\section*{A warm acid heel and a cold water stream}

\subsection*{Question}

A tank for stripping photoresist has been drained of sulfuric acid, but a heel of 10 kg remains on its floor at $T_a=333$ K. A valve is opened by mistake and admits water at $T_w=293$ K, at a steady 0.1 kg/s. Let $r$ be the moles of water admitted per mole of acid.

The following premises hold throughout.
\begin{itemize}
\item The heel contains no water at the start, and its contents are well mixed at every moment.
\item The pressure is constant. No heat passes to the tank or the surroundings, no vapour leaves, and the mixture stays a single liquid. Kinetic and potential energies are left out of the balance.
\item The molar heat capacities at constant pressure, $c_a$ for acid and $c_w$ for water, are constant and add in the mixture.
\item Mixing at a fixed temperature releases, per mole of acid, the heat
\begin{equation}
Q(r)=\frac{A\,r}{r+B},\qquad A>0,\quad B>0. \label{eq:Q}
\end{equation}
\end{itemize}

The model takes the assumed values $A=75$ kJ/mol, $B=1.8$, $c_a=140$ J/(mol K) and $c_w=75$ J/(mol K). The molar masses follow from molecular masses of 98.08 amu for the acid and 18.02 amu for water.

For equal inlet temperatures the adiabatic rise is largest at $r_0=\sqrt{Bc_a/c_w}$. Here the inlet temperatures differ by
\begin{equation}
\delta=T_a-T_w .
\end{equation}

\begin{enumerate}
\item[(a)] Find the temperature of the tank contents as a function of $r$. (4 marks)
\item[(b)] Derive the result for equal inlet temperatures and show where their equality enters. (4 marks)
\item[(c)] Derive the first correction to the peak temperature when $\delta\neq0$. (4 marks)
\item[(d)] Find the shift of the mixing ratio at the peak, and the next term in the peak temperature. (4 marks)
\item[(e)] Evaluate the correction to the peak temperature for this tank. (4 marks)
\item[(f)] Find how much water has entered at the peak, and when the peak occurs. (4 marks)
\end{enumerate}

\subsection*{Solution to (a): the enthalpy balance}

All enthalpies are counted per mole of acid. The separate liquids have zero enthalpy at $T_w$. Bringing them together at $T_w$ lowers the enthalpy by $Q(r)$, and warming the mixture to $T$ adds $(c_a+c_wr)(T-T_w)$. The mixture therefore has the enthalpy
\begin{equation}
H=(c_a+c_wr)(T-T_w)-Q(r). \label{eq:H}
\end{equation}
Since the heat capacities add, mixing does not change the total heat capacity. By Kirchhoff's law $Q$ then does not depend on temperature, so the same function serves for a warm heel and for a cold one.

At constant pressure and without heat exchange, the enthalpy of the contents grows by the enthalpy carried in by the stream. The water arrives at $T_w$ and carries none on this scale. Hence $H$ keeps its initial value $c_a\delta$, which is the sensible heat of the heel. With $\theta=T-T_w$,
\begin{equation}
\theta(r;\delta)=\frac{c_a\delta+Q(r)}{c_a+c_wr}. \label{eq:theta}
\end{equation}
The flow rate does not appear. As the water runs in, $r$ rises from zero and the tank passes through the values of \eqref{eq:theta} in order. If that function has a maximum at a positive $r$, the tank reaches it once enough water has entered.

Differentiating $(c_a+c_wr)\theta=c_a\delta+Q$ gives
\begin{equation}
(c_a+c_wr)\frac{d\theta}{dr}=Q'(r)-c_w\theta. \label{eq:ode}
\end{equation}
The first term on the right is the heat released by the next portion of water. The second is the heat needed to warm that portion to the temperature of the tank. At the peak the two are equal.

\subsection*{Solution to (b): where equality enters}

Put $\delta=0$ in \eqref{eq:theta}. The term $c_a\delta$ vanishes, and the numerator that remains, $Q$, has a factor $r$. For $r>0$ the reciprocal is
\begin{equation}
\frac{A}{\theta(r;0)}=\frac{(r+B)(c_a+c_wr)}{r}
=c_a+Bc_w+c_wr+\frac{Bc_a}{r}. \label{eq:recip}
\end{equation}
The last two terms are positive and have the constant product $Bc_ac_w$. By the inequality of arithmetic and geometric means their sum is at least $2\sqrt{Bc_ac_w}$, with equality when $c_wr=Bc_a/r$. The maximum of $\theta$ therefore lies at
\begin{equation}
r_0=\sqrt{\frac{Bc_a}{c_w}},\qquad
\theta_0=\frac{A}{S^2},\qquad S=\sqrt{c_a}+\sqrt{Bc_w}. \label{eq:base}
\end{equation}

Equality of the inlet temperatures enters at two points. It removes the sensible heat $c_a\delta$ from the numerator, which permits the rearrangement in \eqref{eq:recip}. It also gives the word ``rise'' a single meaning. When $\delta\neq0$, the rise above the water and the rise above the heel differ by $\delta$, so the reference has to be stated. Here $\theta$ is the rise above the water.

\subsection*{Solution to (c): the first correction}

At fixed $r$ the temperature is linear in $\delta$:
\begin{equation}
\theta(r;\delta)=\theta(r;0)+\delta\,g(r),\qquad
g(r)=\frac{c_a}{c_a+c_wr}. \label{eq:linear}
\end{equation}
Let the peak lie at $r_1(\delta)$ and have the height $\theta_p(\delta)=\theta(r_1;\delta)$. Part (d) gives $r_1$ in closed form and shows that it is differentiable at $\delta=0$. By the chain rule,
\begin{equation}
\frac{d\theta_p}{d\delta}
=\left.\frac{\partial\theta}{\partial r}\right|_{r_1}\frac{dr_1}{d\delta}+g(r_1)
=g(r_1), \label{eq:envelope}
\end{equation}
because $\partial\theta/\partial r$ vanishes at the peak. The movement of the peak along $r$ thus does not contribute at first order.

At $\delta=0$ the denominator of $g$ is
\begin{equation}
c_a+c_wr_0=c_a+\sqrt{Bc_ac_w}=\sqrt{c_a}\,S. \label{eq:C0}
\end{equation}
The slope is therefore
\begin{equation}
w=g(r_0)=\frac{\sqrt{c_a}}{\sqrt{c_a}+\sqrt{Bc_w}}, \label{eq:w}
\end{equation}
and the corrected peak is
\begin{equation}
\theta_p=\frac{A}{S^2}+w\,\delta+O(\delta^2). \label{eq:first}
\end{equation}

In terms of the temperature itself,
\begin{equation}
T_p=\theta_0+wT_a+(1-w)T_w+O(\delta^2). \label{eq:Tp}
\end{equation}
The last two temperatures form the mean that the liquids would reach at the ratio $r_0$ if mixing released no heat. To first order, the equal-temperature result stays valid when its rise is counted from this mean.

Counted from the heel, the rise is $\theta_p-\delta=\theta_0-(1-w)\delta+O(\delta^2)$. Since $0<w<1$, a warm heel raises the peak above the water temperature by more than $\theta_0$ but above its own temperature by less, to this order.

The first-order expression is also a lower bound. By \eqref{eq:linear} the sum $\theta_0+w\delta$ is the temperature of the contents at $r=r_0$, and the peak cannot lie below a temperature through which the tank passes.

\subsection*{Solution to (d): the shifted ratio and the next term}

Define the dimensionless number $\varepsilon=c_a\delta/A$. Differentiation of \eqref{eq:theta} gives
\begin{equation}
\frac{\partial\theta}{\partial r}
=\frac{A\,c_w\left[r_0^2-r^2-\varepsilon(r+B)^2\right]}{(r+B)^2(c_a+c_wr)^2}. \label{eq:slope}
\end{equation}
For $\varepsilon\ge0$ the bracket falls steadily as $r$ grows. It starts at $r_0^2-\varepsilon B^2$, which is positive when
\begin{equation}
\delta<\frac{A}{Bc_w}. \label{eq:limit}
\end{equation}
Under this condition the temperature first rises and then falls, and there is one peak. If $\delta\ge A/(Bc_w)$, the water cools the heel from the start.

Setting the bracket to zero gives a quadratic equation,
\begin{equation}
(1+\varepsilon)r^2+2\varepsilon Br+\varepsilon B^2-r_0^2=0,
\end{equation}
whose positive root is
\begin{equation}
r_1=\frac{-\varepsilon B+\sqrt{(1+\varepsilon)r_0^2-\varepsilon B^2}}{1+\varepsilon}. \label{eq:r1}
\end{equation}
At $\delta=0$ the radicand is $r_0^2>0$, so $r_1$ is differentiable there, as part (c) required.

To find the first shift, write $r_1=r_0+\Delta r$ and keep linear terms in $r_1^2+\varepsilon(r_1+B)^2=r_0^2$. The result is $2r_0\,\Delta r=-\varepsilon(r_0+B)^2$. From \eqref{eq:base}, $r_0+B=S\sqrt{B/c_w}$, so that
\begin{equation}
\Delta r=-\frac{c_a\delta}{A}\,\frac{BS^2}{2c_wr_0}
=-\frac{r_0S^2}{2A}\,\delta,
\qquad
\frac{\Delta r}{r_0}=-\frac{\delta}{2\theta_0}. \label{eq:shift}
\end{equation}
A warm heel moves the peak to a smaller amount of water. The relative shift is half the ratio of the inlet difference to the uncorrected rise.

The shift of the peak to a smaller ratio is seen when \eqref{eq:theta} is plotted against $r$ for $\delta=40$ K and for $\delta=0$, with $A$, $B$, $c_a$ and $c_w$ held at their assumed values. The curve for the warm heel lies above the other throughout, and its maximum at $r_1$ stands to the left of the equal-temperature maximum at $r_0$.

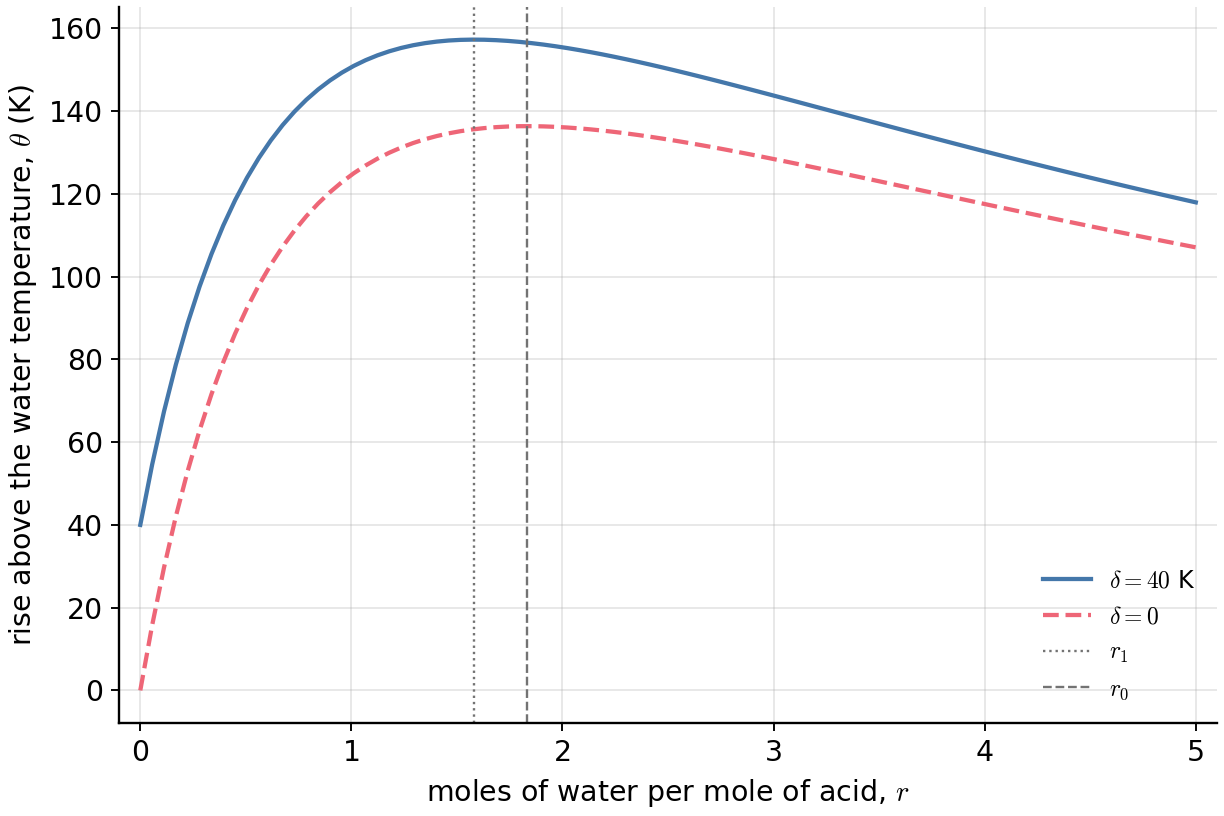

The second-order term follows from another differentiation of \eqref{eq:envelope}:
\begin{equation}
\left.\frac{d^2\theta_p}{d\delta^2}\right|_0
=g'(r_0)\left.\frac{dr_1}{d\delta}\right|_0
=\left(-\frac{c_w}{S^2}\right)\left(-\frac{r_0S^2}{2A}\right)
=\frac{\sqrt{Bc_ac_w}}{2A}.
\end{equation}
Here $g'(r_0)=-c_ac_w/(c_a+c_wr_0)^2$ was evaluated with \eqref{eq:C0}, and $c_wr_0=\sqrt{Bc_ac_w}$. Taylor's theorem now gives
\begin{equation}
\theta_p=\frac{A}{S^2}+w\,\delta
+\frac{\sqrt{Bc_ac_w}}{4A}\,\delta^2+O(\delta^3). \label{eq:second}
\end{equation}

A closed form of the peak comes from \eqref{eq:ode}. At the peak $c_w\theta_p=Q'(r_1)$, and $Q'(r)=AB/(r+B)^2$. Hence
\begin{equation}
\theta_p=\frac{AB}{c_w(r_1+B)^2}
=\frac{AB(1+\varepsilon)^2}
{c_w\left[B+\sqrt{(1+\varepsilon)r_0^2-\varepsilon B^2}\right]^2}. \label{eq:closed}
\end{equation}
If $c_a=Bc_w$, then $r_0=B$ and the root equals $B$. The closed form reduces to $A(1+\varepsilon)^2/(4Bc_w)$, and the series \eqref{eq:second} ends with its second-order term.

\subsection*{Solution to (e): the peak temperature in this tank}

The inlet difference is $\delta=40$ K. Condition \eqref{eq:limit} requires it to be less than 556 K, so the model has a peak at a positive $r$. The equal-temperature formula gives
\begin{equation}
r_0=1.83,\qquad \theta_0=136.4\ \mathrm{K}.
\end{equation}
The weight of the heel temperature is $w=0.505$. The first correction is therefore
\begin{equation}
w\,\delta=20.2\ \mathrm{K},
\end{equation}
which is 14.8\% of the uncorrected rise. The second-order term adds a further 0.73 K.

The table compares \eqref{eq:first}, \eqref{eq:second} and \eqref{eq:closed} for the given difference and for half and twice that difference. All entries are in kelvin, and rises are counted from the water temperature.

\begin{center}
\begin{tabular}{cccc}
$\delta$ & first order & second order & closed form \\
\hline
20 & 146.47 & 146.65 & 146.65 \\
40 & 156.56 & 157.29 & 157.29 \\
80 & 176.74 & 179.67 & 179.66
\end{tabular}
\end{center}

In each row the first-order value lies below the closed form, as the bound in part (c) demands, and the second-order value lies nearer to it.

The peak temperature of the model is
\begin{equation}
T_p=T_w+\theta_p=450.3\ \mathrm{K}.
\end{equation}
Had both liquids entered at the water temperature, the peak would have been 429.4 K. Had both entered at the heel temperature, it would have been 469.4 K. The true peak of the model lies between these two values.

An answer that adds the whole of $\delta$ to $\theta_0$ overstates the first correction by $(1-w)\delta=19.8$ K. The error is to leave out the heat that the admitted water takes up: the sensible heat $c_a\delta$ belongs to the heel, but at the peak it is shared by the heat capacity of both liquids.

\subsection*{Solution to (f): the water admitted and the time}

The heel of mass $m_a$ contains $n_a=m_a/M_a=102$ mol of acid. At the ratio $r$ the admitted mass of water and the elapsed time are
\begin{equation}
m_w=r\,n_aM_w,\qquad t=\frac{m_w}{\dot m}, \label{eq:time}
\end{equation}
where $M_a$ and $M_w$ are the molar masses and $\dot m$ is the steady mass flow.

Equation \eqref{eq:r1} gives $r_1=1.58$. The peak occurs when 2.91 kg of water has entered, at $t=29.1$ s. The equal-temperature ratio $r_0$ would have placed it at 3.37 kg and 33.7 s. The warm heel brings the peak forward by 4.6 s.

The linear formula \eqref{eq:shift} predicts a relative decrease of 14.7\% in the ratio, and the closed form gives 13.6\%. Using $r_0$ in place of $r_1$ changes the ratio at first order in $\delta$, but lowers the calculated peak temperature at second order, here by 0.73 K.

The heat balance at the peak checks the result. The next portion of water releases $Q'(r_1)=11.8$ kJ per mole of water, and warming it from $T_w$ to $T_p$ takes $c_w\theta_p=11.8$ kJ per mole. Water admitted after this moment releases less heat than it takes up, and the tank cools while the stream continues.